**Appendix: Time-step bound for anisotropic level-set etching**

**1. Premises and conventions**

The etch front is a curve in the (x, y) plane, given as the zero level of a function φ(x, y, t). The etched cavity is the region φ < 0 and the solid is the region φ > 0. Where ∇φ ≠ 0, the unit normal n = ∇φ/|∇φ| points from the cavity into the solid. Its direction angle θ is measured counterclockwise from the x axis:

n = (cos θ, sin θ), t = (−sin θ, cos θ).

The unit tangent t is n turned by a quarter turn counterclockwise. It is distinct from the time t, which appears only as an argument or as the subscript in φ_t.

The etch rate R(θ) ≥ 0 is the normal speed of a front with normal n. It is 2π-periodic, continuously differentiable and not identically zero. It depends on neither position nor time. A prime denotes d/dθ.

A point moving with the front keeps φ = 0, so φ_t + ∇φ·v = 0. With v·n = R this becomes

φ_t + R(n)|∇φ| = 0. (1)

Write p = φ_x and q = φ_y, and define

H(p, q) = R(θ)√(p² + q²) for (p, q) ≠ (0, 0), H(0, 0) = 0. (2)

Equation (1) is then φ_t + H(φ_x, φ_y) = 0. Since |H| ≤ max R · √(p² + q²), H is continuous at the origin as well.

The grid is square, infinite and of spacing h. The time step is Δt > 0. For a node C with neighbours E, W, N and S (at +x, −x, +y and −y), the present values are u_C, u_E, u_W, u_N and u_S.

A scheme is called monotone if raising any of the present values never lowers any new value. This is required here for every grid function u.

**2. The gradient of H**

Set p = r cos θ and q = r sin θ with r > 0. Then H = rR(θ), and the polar derivatives are

∂r/∂p = cos θ, ∂r/∂q = sin θ, ∂θ/∂p = −sin θ/r, ∂θ/∂q = cos θ/r.

The chain rule gives

H_p = R cos θ − R′ sin θ,
H_q = R sin θ + R′ cos θ. (3)

In vector form,

∇H = R n + R′ t. (4)

The factor r has cancelled, so ∇H depends on the direction of ∇φ but not on its length. The maxima

A_x = max |R cos θ − R′ sin θ|, A_y = max |R sin θ + R′ cos θ|, (5)

taken over all θ, therefore exist: each is the maximum of a continuous function on a circle.

**3. A bound on differences of H**

For every p, q and every s ≥ 0,

|H(p + s, q) − H(p, q)| ≤ A_x s. (6)

If the segment from (p, q) to (p + s, q) avoids the origin, the difference is the integral of H_p along the segment, and |H_p| ≤ A_x gives (6).

If the segment contains the origin, remove a small interval around that point. The bound holds on each remaining piece. Let the interval shrink to zero. Continuity of H gives the bound on each side of the origin, and adding the two sides gives (6).

The same argument in the other variable gives |H(p, q + s) − H(p, q)| ≤ A_y s. The point ∇φ = 0, where H need not be differentiable, is thus covered.

**4. The scheme**

The one-sided differences are

p⁺ = (u_E − u_C)/h, p⁻ = (u_C − u_W)/h,
q⁺ = (u_N − u_C)/h, q⁻ = (u_C − u_S)/h.

Their averages are the central differences

P = (p⁺ + p⁻)/2 = (u_E − u_W)/(2h), Q = (q⁺ + q⁻)/2 = (u_N − u_S)/(2h).

With constants a_x and a_y, the Lax-Friedrichs scheme is

U_C = u_C − Δt [H(P, Q) − (a_x/2)(p⁺ − p⁻) − (a_y/2)(q⁺ − q⁻)]. (7)

For data linear in x and y, p⁺ = p⁻ and q⁺ = q⁻. The bracket then equals H(p, q), so the scheme is consistent with (1).

Insert p⁺ − p⁻ = (u_E − 2u_C + u_W)/h and the corresponding expression in y. With λ = Δt/h, collecting terms gives

U_C = [1 − λ(a_x + a_y)] u_C + (λ/2)[a_x(u_E + u_W) + a_y(u_N + u_S)] − Δt H(P, Q). (8)

The central differences P and Q do not contain u_C. The dependence of U_C on u_C is therefore linear, with the coefficient shown in the first bracket.

**5. The monotonicity theorem**

Scheme (7) is monotone if and only if

a_x ≥ A_x, a_y ≥ A_y and Δt(a_x + a_y) ≤ h. (9)

*Sufficiency.* Raise one value at a time by δ ≥ 0.

Centre: by (8), U_C changes by [1 − λ(a_x + a_y)]δ, which is nonnegative by the third condition.

East: P rises by δ/(2h). By (8) and (6), the change in U_C is

(λ/2)a_x δ − Δt[H(P + δ/(2h), Q) − H(P, Q)] ≥ (λ/2)(a_x − A_x)δ ≥ 0.

West: P falls by δ/(2h). Bound (6) limits the size of the change in H in this case too, so the same lower bound follows.

North and south: the argument is the same with Q, a_y and A_y.

Any simultaneous raising of the five values can be made in five such moves, none of which lowers U_C. The scheme is monotone.

*Necessity.* If Δt(a_x + a_y) > h, the coefficient of u_C in (8) is negative. Raising u_C then lowers U_C.

If a_x < A_x, there is an angle θ₀ with |H_p(θ₀)| > a_x. Choose neighbour values for which P = cos θ₀ and Q = sin θ₀. At these data H is differentiable, and (8) gives

∂U_C/∂u_E = (λ/2)(a_x − H_p), ∂U_C/∂u_W = (λ/2)(a_x + H_p). (10)

One of the two is negative: the first if H_p > a_x, the second if H_p < −a_x. Monotonicity fails. The case a_y < A_y is the same with x and y exchanged. This proves the theorem.

The largest time step that (9) permits is obtained with the smallest admissible constants:

Δt_max = h/(A_x + A_y). (11)

The denominator is positive. If both maxima vanished, ∇H would vanish for every direction, and (4) would give R = 0 for every θ, against the premise.

**6. A bound independent of grid orientation**

The vectors n and t are orthogonal unit vectors, so (4) gives |∇H| = √(R² + R′²). Define

M = max √(R² + R′²), (12)

taken over all θ. No component of a vector exceeds the vector's length, hence A_x ≤ M and A_y ≤ M. The choice a_x = a_y = M therefore meets the first two conditions of (9), and the third becomes

Δt ≤ h/(2M). (13)

Turning the crystal by an angle θ₀ relative to the grid replaces R(θ) by R(θ − θ₀). This shifts the argument in (12) but leaves the maximum unchanged. Bound (13) thus holds for every orientation of the crystal on the grid.

At an angle where R is largest, R′ = 0. It follows that M ≥ max R. The derivative R′ enters because a change in the direction of ∇φ changes the etch rate, and the scheme must remain monotone under that change too.

**7. What monotonicity secures**

Let S denote one time step applied to a whole grid function, with (9) satisfied.

*Nested cavities stay nested.* If u ≤ v at every node, then Su ≤ Sv at every node. Every node with Sv < 0 also has Su < 0. The initially larger cavity therefore contains the smaller one after each step.

*The supremum distance between two numerical solutions does not grow.* Adding a constant c to u leaves all differences unchanged, so S(u + c) = Su + c. Let c = sup |u − v| be finite. From u ≤ v + c follows Su ≤ Sv + c, and from v ≤ u + c follows Sv ≤ Su + c. Together,

sup |Su − Sv| ≤ sup |u − v|. (14)

*Slopes do not grow.* Let v be u shifted by one grid cell. Because R does not depend on position, Sv is Su shifted by one cell. If the differences between neighbouring nodes are bounded, (14) shows that their largest magnitude in each grid direction does not increase from one step to the next.

**8. Illustration: a TMAH cavity**

Consider a model silicon cavity etched in tetramethylammonium hydroxide (TMAH). Its walls are vertical and its outline is the same at every depth, so the outline evolves in the plane by (1). The grid spacing is h = 100 nm and the etch lasts 600 s.

The in-plane rate is assumed to have fourfold symmetry, with its slow directions along the grid axes:

R(θ) = R₀ − R₁ cos 4θ. (15)

The assumed rates are R_s = 4 nm/s at θ = 0 and R_f = 20 nm/s at θ = π/4. Hence

R₀ = (R_f + R_s)/2 = 12 nm/s,
R₁ = (R_f − R_s)/2 = 8 nm/s.

*The orientation-independent bound.* Here R′ = 4R₁ sin 4θ. With c = cos 4θ,

R² + R′² = (R₀ − R₁c)² + 16R₁²(1 − c²)
= 16R₀²/15 + 16R₁² − 15R₁²[c + R₀/(15R₁)]².

The assumed rates satisfy R₀ < 15R₁, so the value c = −R₀/(15R₁) lies between −1 and 1 and is reached. The square then vanishes, and

M = 4√(R₀²/15 + R₁²) = 34.3 nm/s. (16)

Bound (13) gives

Δt ≤ h/(2M) = 1.457 s.

The smallest number of equal steps that covers the etch within this bound is 412, each of 1.456 s.

*The largest monotone step for this orientation.* Let g(θ) = R cos θ − R′ sin θ. Differentiation gives

g′ = −(R + R″) sin θ = −(R₀ + 15R₁ cos 4θ) sin θ. (17)

By the symmetry of (15), g(−θ) = g(θ) and g(π − θ) = −g(θ). The interval from 0 to π/2 therefore suffices for finding the maximum of |g|. Within it, g′ vanishes at

θ₁ = (1/4) arccos[−R₀/(15R₁)] and θ₂ = π/2 − θ₁.

From (17), g falls up to θ₁, rises up to θ₂ and falls again to g(π/2) = 0. The candidates for the maximum of |g| are thus g(0) = R_s, |g(θ₁)| and g(θ₂). For the assumed rates their values are 4 nm/s, 1.22 nm/s and 34.29 nm/s. The last is the largest, so A_x = g(θ₂), with θ₂ = 66.1°.

Since R(π/2 − θ) = R(θ), H is unchanged when p and q are exchanged, and A_y = A_x. Equation (11) gives

Δt_max = h/(2A_x) = 1.458 s.

This exceeds the orientation-independent bound by 0.063 percent.

*The effect of omitting R′.* Suppose the largest etch rate alone is used, with a_x = a_y = R_f and Δt = h/(2R_f) = 2.50 s. For data with P = cos θ₂ and Q = sin θ₂, (10) gives

∂U_C/∂u_E = (1 − A_x/R_f)/4 = −0.179.

The negative sign means that raising the east value lowers the new centre value, so this choice is not monotone. With a_x = a_y = M and the step 1.456 s, all three conditions of (9) hold, and the model cavity is advanced monotonically for the full 600 s.

|H_p| is compared with the etch rate R(θ) and with the constant a_x = R_f over a quarter turn, for R_s = 4 nm/s and R_f = 20 nm/s. The etch rate never exceeds R_f, but |H_p| rises well above it and peaks at θ₂ = 66.1°. Wherever |H_p| lies above the line, one of the two derivatives in (10) is negative.

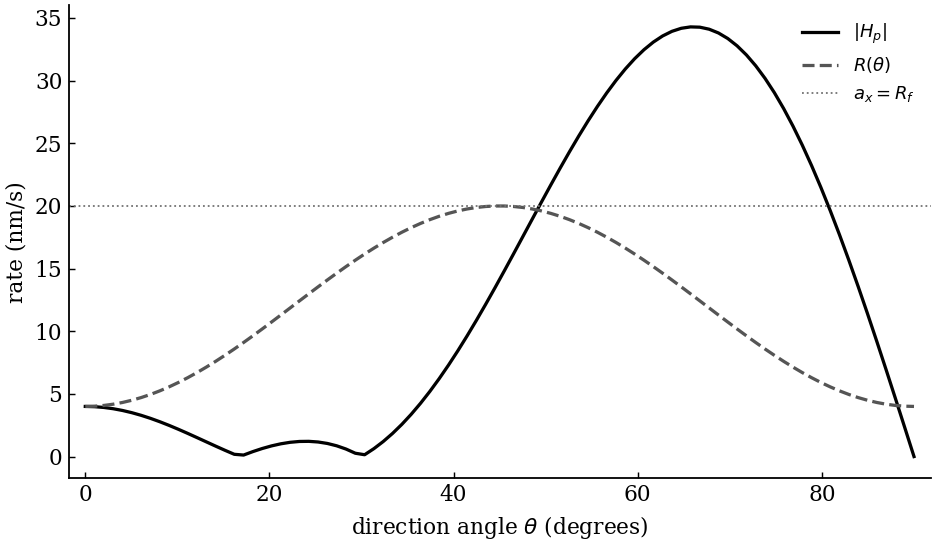

